# Estimating the density of states inside a superconducting gap

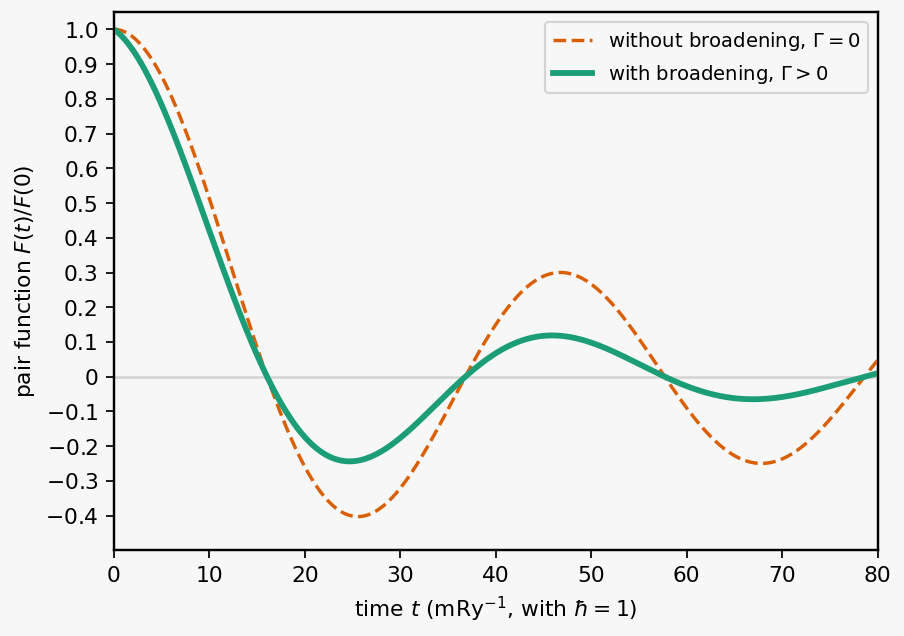

The curves show how pair correlations in a model superconductor evolve in time. They come from the Dynes formula, in which a gap $\Delta$ and a constant broadening $\Gamma$ describe the whole spectrum. In time, this formula becomes

$$\frac{F(t)}{F(0)}=e^{-\Gamma t}J_0(\Delta t),$$

where $J_0$ is a Bessel function. The two energies are enough to find something that isn't drawn: how many electronic states remain at the centre of the gap.

**The gap, from the crossings.** The exponential never changes sign, so both curves cross the grey line at the same times, set by $\Delta$ alone. Read the first crossing and the fourth, close to the right edge. They are about 63 mRy$^{-1}$ apart. Successive zeros of $J_0$ are separated by nearly $\pi$ (to within 1%), so three spacings give

$$\Delta\approx\frac{3\pi}{63}\approx0.150\ \text{mRy}.$$

With each crossing read to ±1 mRy$^{-1}$, the distance is good to about 2%, which means ±0.003 mRy.

**The broadening, from the heights.** The dashed curve shrinks even though its $\Gamma$ is zero: it contains a continuous range of frequencies from $\Delta$ upwards, and these drift out of step. Dividing the solid curve by the dashed one at the same time removes this decay and leaves only $e^{-\Gamma t}$.

Read both heights at $t=46$ mRy$^{-1}$, near the tops of the second humps. The ratio of solid to dashed is about 0.40, so

$$\Gamma\approx\frac{-\ln 0.40}{46}\approx0.020\ \text{mRy}.$$

A reading error of ±0.01 matters most for the lower curve, where it is about 8%; for the upper one it is about 3%. Together they make the ratio uncertain by 9%, and $\Gamma$ by ±0.002 mRy.

**The states in the gap.** At energy $\omega$ from the Fermi level, the Dynes density of states, relative to the normal metal, is

$$\frac{N(\omega)}{N_\text{n}}=\operatorname{Re}\frac{\omega+i\Gamma}{\sqrt{(\omega+i\Gamma)^2-\Delta^2}}.$$

At the centre of the gap, $\omega=0$, this becomes

$$\frac{N(0)}{N_\text{n}}=\frac{\Gamma}{\sqrt{\Gamma^2+\Delta^2}}\approx\frac{0.020}{\sqrt{0.020^2+0.150^2}}\approx0.13\pm0.01.$$

Nearly all of the uncertainty comes from $\Gamma$, and so from the height of one low hump.

About an eighth of the normal density of states therefore survives in the middle of the gap. For the dashed curve the same formula gives exactly zero. The extra damping in time and the partly filled gap in energy are two signs of the same $\Gamma$.